\section*{The inverse-time oxygen tail after a reactor has been opened}

A stainless steel reactor for AlGaAs growth has been opened to air, closed again and put under a flow of dry carrier gas. Water adsorbed on its wall leaves molecule by molecule, and some of its oxygen enters the growing layer. The aim is to find how the oxygen concentration depends on the time since the purge began. At each \emph{Pause}, write down your own answer before reading on.

\section*{1. Premises and conventions}

The clock starts, $t=0$, when the purge starts. It keeps running when growth begins. Energies are per molecule, $k_B$ is the Boltzmann constant, and concentrations are atoms per volume. The premises are:

\begin{enumerate}
\item At $t=0$ the wall holds $N$ water molecules. Their desorption energies $E$ are spread uniformly from $E_1$ to $E_2$, with width $W=E_2-E_1>0$ and $E_1>0$.
\item Each molecule desorbs independently, by a first-order process with rate constant
\begin{equation}
r(E)=\nu\,e^{-E/k_BT}. \label{rate}
\end{equation}
The frequency $\nu$ is the same for all molecules, and the wall temperature $T$ is constant during purge and growth.
\item A released molecule does not readsorb on the wall, and no molecule moves from one adsorption site to another.
\item Wall water is the sole oxygen source. A fixed fraction $f$ of the released molecules each gives its one oxygen atom to the layer; the rest are carried away. The delay between release and capture is set to zero.
\item The layer has fixed composition and area $A$, and grows at a constant rate $g$ (thickness per time). Captured oxygen is spread evenly over $A$ and stays at the depth where it was captured.
\end{enumerate}

$N$ is large, so numbers of molecules are treated as continuous averages.

\section*{2. One energy, then all energies}

Take first the molecules with energies between $E$ and $E+dE$. By premise 1 there are $N\,dE/W$ of them at the start. Without readsorption their number obeys $dn/dt=-r(E)\,n$, so at time $t$ the number left is
\begin{equation}
\frac{N}{W}\,e^{-r(E)t}\,dE. \label{group}
\end{equation}
This group decays exponentially.

\textbf{Pause.} Every group decays exponentially. Must their sum also decay exponentially?

It need not, because the groups have different rate constants. Summing (\ref{group}) over energy gives the number still on the wall,
\begin{equation}
n(t)=\frac{N}{W}\int_{E_1}^{E_2}e^{-r(E)t}\,dE. \label{left}
\end{equation}
The release rate, in molecules per time, is $Q=-dn/dt$. The limits do not depend on time, so the derivative acts on the integrand:
\begin{equation}
Q(t)=\frac{N}{W}\int_{E_1}^{E_2}r(E)\,e^{-r(E)t}\,dE. \label{release}
\end{equation}

\section*{3. Changing from energy to rate}

The exponent in (\ref{release}) contains $r$, which is itself an exponential of $E$. This suggests using $r$ as the integration variable.

\textbf{Pause.} A uniform distribution in $E$ is not uniform in $r$. What factor appears, and what does it do to the factor $r$ already in the integrand?

Taking the logarithm of (\ref{rate}) gives $E=k_BT\ln(\nu/r)$, hence
\begin{equation}
dE=-k_BT\,\frac{dr}{r}. \label{jacobian}
\end{equation}
The factor $1/r$ cancels the factor $r$. Name the two end values
\begin{equation}
r_f=\nu e^{-E_1/k_BT},\qquad r_s=\nu e^{-E_2/k_BT}, \label{ends}
\end{equation}
for the fastest and the slowest molecules. As $E$ rises from $E_1$ to $E_2$, $r$ falls from $r_f$ to $r_s$. The minus sign in (\ref{jacobian}) reverses the limits, and
\begin{equation}
Q(t)=\frac{Nk_BT}{W}\int_{r_s}^{r_f}e^{-rt}\,dr. \label{laplace}
\end{equation}
The remaining integral is elementary:
\begin{equation}
Q(t)=\frac{Nk_BT}{Wt}\left(e^{-r_st}-e^{-r_ft}\right). \label{full}
\end{equation}
No approximation has entered between the premises and (\ref{full}).

\section*{4. Where the inverse-time law appears}

\textbf{Pause.} For which times is the bracket in (\ref{full}) close to 1?

The first exponential must be close to 1 and the second close to 0. Both hold when the fastest molecules have had ample time to leave while the slowest have barely begun:
\begin{equation}
\frac{1}{r_f}\ll t\ll\frac{1}{r_s}. \label{window}
\end{equation}
These are the intermediate times. There
\begin{equation}
Q(t)\simeq\frac{Nk_BT}{Wt}. \label{tail}
\end{equation}

The error can be bounded. Call the bracket $B(t)$. Since $e^{-r_st}<1$ and $e^{-r_ft}>0$, $B<1$. Since $1-e^{-x}<x$ for $x>0$,
\begin{equation}
0<1-B(t)=\left(1-e^{-r_st}\right)+e^{-r_ft}<r_st+e^{-r_ft}. \label{bound}
\end{equation}
Thus (\ref{tail}) overestimates the release rate, by a part of $Nk_BT/(Wt)$ smaller than the right side of (\ref{bound}).

\textbf{Pause.} The frequency $\nu$ is absent from (\ref{tail}). Has it lost all influence?

It has not. Through (\ref{ends}) it sets both ends of the window. Multiplying $\nu$ by ten moves both ends to times ten times shorter, but leaves the leading rate at a time inside both windows unchanged.

\section*{5. Two checks on the result}

\subsection*{All the water is accounted for}

The total released from $t=0$ to infinity must equal $N$. Integrate (\ref{laplace}) over time, doing the time integral first. The order may be exchanged because the integrand is positive:
\begin{equation}
\int_0^\infty Q\,dt=\frac{Nk_BT}{W}\int_{r_s}^{r_f}\frac{dr}{r}
=\frac{Nk_BT}{W}\ln\frac{r_f}{r_s}. \label{sumrule}
\end{equation}
From (\ref{ends}), $\ln(r_f/r_s)=(E_2-E_1)/k_BT=W/k_BT$. The right side is therefore $N$, as required.

\subsection*{A front moving through the energies}

\textbf{Pause.} At a given time, which rate constant contributes most per unit energy: a large one, a small one, or one near $1/t$?

The integrand of (\ref{release}) is proportional to $re^{-rt}$. Its derivative with respect to $r$ is $(1-rt)e^{-rt}$, which changes from positive to negative at $rt=1$. The peak thus lies at $r=1/t$, or at the energy
\begin{equation}
E_*(t)=k_BT\ln(\nu t), \label{front}
\end{equation}
provided that this energy lies between $E_1$ and $E_2$. Much faster molecules have mostly gone; much slower ones mostly wait.

The fraction of molecules left at energy $E$ can be written with $E_*$:
\begin{equation}
p(E,t)=e^{-r(E)t}=\exp\left[-e^{-(E-E_*)/k_BT}\right]. \label{profile}
\end{equation}
It depends on $E-E_*$ alone. The occupation profile keeps its shape and moves to higher energy at the speed $dE_*/dt=k_BT/t$. For such a moving profile, $\partial p/\partial t=-(dE_*/dt)\,\partial p/\partial E$, and therefore
\begin{equation}
Q=-\frac{N}{W}\int_{E_1}^{E_2}\frac{\partial p}{\partial t}\,dE
=\frac{N}{W}\,\frac{k_BT}{t}\,\bigl[p(E_2,t)-p(E_1,t)\bigr]. \label{second}
\end{equation}
The two end values are $e^{-r_st}$ and $e^{-r_ft}$, so (\ref{second}) reproduces (\ref{full}). The physical reading is direct: the front crosses a uniform population of $N/W$ molecules per unit energy, and it slows down as $1/t$.

\section*{6. From released water to oxygen in the layer}

During a short time $dt$ the wall releases $Q\,dt$ molecules, and $fQ\,dt$ oxygen atoms enter the layer. In the same time the layer gains the volume $Ag\,dt$.

\textbf{Pause.} Form the concentration. Does $dt$ survive?

It cancels:
\begin{equation}
C(t)=\frac{fQ(t)}{Ag}\simeq\frac{fNk_BT}{WAg\,t}. \label{oxygen}
\end{equation}
The first equality holds for any $Q(t)$ under premises 4 and 5. The second holds within the window (\ref{window}). Because $f$, $A$ and $g$ are constant, the oxygen concentration inherits the inverse-time law.

\textbf{Pause.} Growth starts at $t_0$. Is the concentration in the layer inversely proportional to the distance $z$ from its lower interface?

It is not, because the clock started with the purge. Material at height $z$ was grown at $t=t_0+z/g$. Insert this in (\ref{oxygen}):
\begin{equation}
C(z)\simeq\frac{fNk_BT}{WA\,(gt_0+z)}. \label{depth}
\end{equation}
The concentration at the interface is finite. It halves at the height $z=gt_0$, the thickness that would have grown during the purge.

For a layer of thickness $d$, completed at $t_1=t_0+d/g$, the mean concentration is
\begin{equation}
\overline{C}=\frac1d\int_0^dC(z)\,dz
\simeq\frac{fNk_BT}{WAd}\ln\frac{t_1}{t_0}. \label{mean}
\end{equation}
The logarithm follows from integrating $1/(gt_0+z)$ and using $(gt_0+d)/(gt_0)=t_1/t_0$.

Finally, let $C_m$ be the highest concentration allowed in the layer. Equation (\ref{laplace}) shows that $Q$ falls steadily, since each $e^{-rt}$ in the integral falls. The first material grown therefore contains the most oxygen. Setting $C(t_0)=C_m$ in (\ref{oxygen}) gives the required purge time
\begin{equation}
t_m\simeq\frac{fNk_BT}{WAgC_m}. \label{purge}
\end{equation}
Halving the allowed concentration doubles this time, as long as the new time remains inside the window.

\section*{7. Numerical illustration: AlGaAs after opening the reactor}

Consider a model steel reactor whose wall stays at 300 K. The assumed desorption energies run from 0.8 eV to 1.2 eV, with an assumed frequency of 10¹³ s$^{-1}$. An assumed wall area of 0.5 m$^2$ carries an assumed 10¹⁵ water molecules per cm$^2$ at $t=0$, so that $N$ is 5.00 × 10¹⁸. The assumed capture fraction is $f=$ 0.01.

The AlGaAs layer has an area of 20 cm$^2$ and grows at 0.5 nm/s to a thickness of 1000 nm. Growth starts after a purge of 10 h.

\textbf{Step 1: check the window.} Equation (\ref{ends}) gives $1/r_f=$ 2.75 s and $1/r_s=$ 4010 h. The purge time lies well between them. The bound (\ref{bound}) at the start of growth is 0.25 \%.

\textbf{Step 2: find the release rate.} The width is $W=$ 0.400 eV and $k_BT=$ 25.9 meV. Equation (\ref{tail}) gives $Q(t_0)=$ 8.98 × 10¹² molecules per second.

Step 2 takes the release rate from the inverse-time law (\ref{tail}), which is plotted here against time together with the full result (\ref{full}), for $T=$ 300 K, $\nu=$ 10¹³ s$^{-1}$, desorption energies from 0.8 to 1.2 eV and $N=$ 5.00 × 10¹⁸. Well between $1/r_f$ and $1/r_s$, where the start of growth $t_0$ lies, the two curves run together. At earlier times the full rate levels off below the inverse-time law, and at later times it drops away from it.

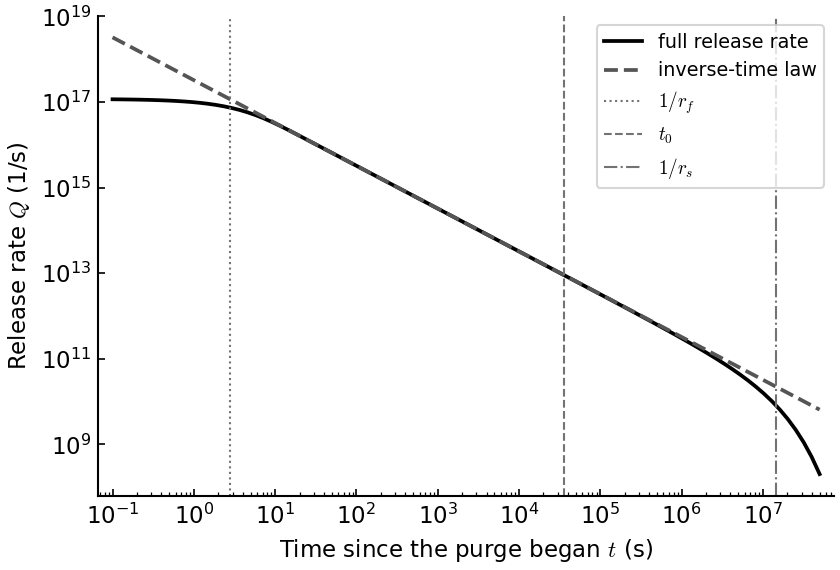

\textbf{Pause.} Guess what part of the original water is still on the wall after this purge.

Evaluating (\ref{left}) gives 35.0 \%. The tail is fed by this remaining population.

\textbf{Step 3: find the layer oxygen.} Equation (\ref{oxygen}) gives 8.98 × 10¹⁶ cm$^{-3}$ at the lower interface and 8.50 × 10¹⁶ cm$^{-3}$ at the top of the finished layer. The mean from (\ref{mean}) is 8.74 × 10¹⁶ cm$^{-3}$.

\textbf{Step 4: choose a purge time.} Let the allowed maximum be $C_m=$ 10¹⁶ cm$^{-3}$.

\textbf{Pause.} Use the interface value and the inverse-time law to estimate the new purge time before looking.

Multiplying the old purge time by $C(t_0)/C_m$ gives $t_m=$ 89.8 h, in agreement with (\ref{purge}). Solving $fQ(t)/(Ag)=C_m$ with the full release rate (\ref{full}) gives 87.8 h. The inverse-time estimate is slightly longer because (\ref{tail}) overestimates the release. These values belong to the model reactor defined by the assumed parameters.